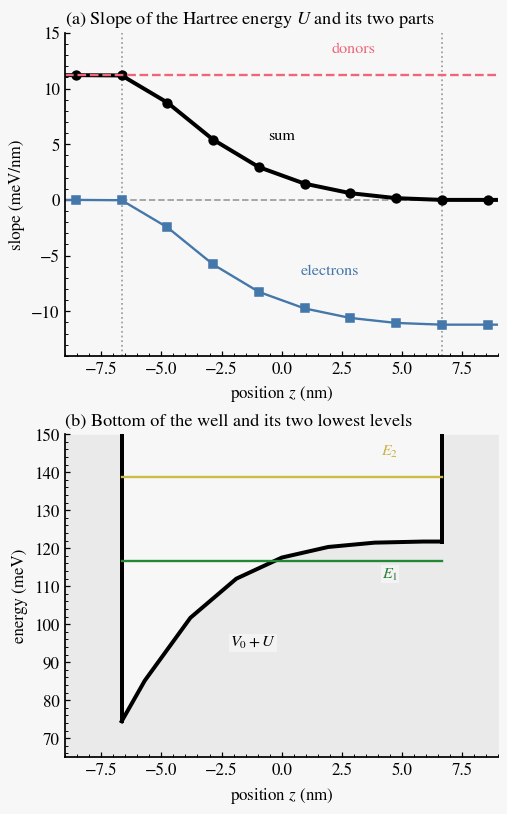

**Exercise**

A 13.3 nm quantum well, with material values close to those of GaN in AlGaN, is filled by electrons from donors that all lie to its left. The levels and the Hartree energy $U$ come from a self-consistent Poisson–Schrödinger calculation at 77 K, with no applied or polarization field. $V_0$ is the band edge without the Hartree term. The first subband holds 94.3 % of the electrons and the second 5.6 %.

1. What fraction of all the electrons lies to the right of the point where a classical particle with energy $E_1$ along $z$ would turn back?
2. Find bounds on the probability $P_1$ that an electron of the first subband is in its forbidden region there.
3. In an ideal triangular well with a hard wall, the ground state has 14 % of its probability beyond the turning point. Is $P_1$ larger or smaller, and which feature of panel (b) favours this?

**Solution**

**1.** In panel (b), the green line meets the black well bottom at $z_t \approx -0.3$ nm. To the right of this point, $E_1$ lies below the band edge.

Panel (a) counts the charge. By Gauss's law, the slope of $U$ at $z$ is proportional to the donor charge minus the electron charge already passed. Since the structure is neutral, that remainder equals the electrons still to come. The black curve is therefore a running count of the electrons to the right of $z$, and the dashed line is the full count:

$$f(z_t)=\frac{\text{sum}}{\text{donors}}\approx\frac{2.4}{11.2}\approx 0.21$$

About a fifth of the electrons lie beyond the turning point.

**2.** Not all of them are tunnelling. $E_2$ is above the well bottom everywhere, so second-subband electrons are classically allowed there. They supply between none and all of their 0.056:

$$\frac{0.21-0.056}{0.943}\lesssim P_1\lesssim\frac{0.21}{0.943}$$

This gives $0.16\lesssim P_1\lesssim 0.22$.

**3.** $P_1$ is larger. In a triangular well the band edge would keep climbing at a constant slope. Here it levels off into a shelf only $\Delta\approx5$ meV above $E_1$. With the well mass $m=0.202\,m_0$, the density on such a shelf would decay over

$$\frac{1}{2\kappa}=\frac{\hbar}{2\sqrt{2m\Delta}}\approx 3\ \text{nm},$$

a sizeable part of the 7 nm left before the right wall. The shelf is the electrons' own work: those on the left screen the donors, which flattens the band edge for the tail on the right.

The calculation uses a coarse 1.9 nm mesh, which puts $E_2-E_1$ about 15 % below its fine-mesh value. The modest excess over 14 % should thus be checked on a finer mesh before it is taken as a property of the well.

Time and hardware: the calculation behind this took 0.75 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
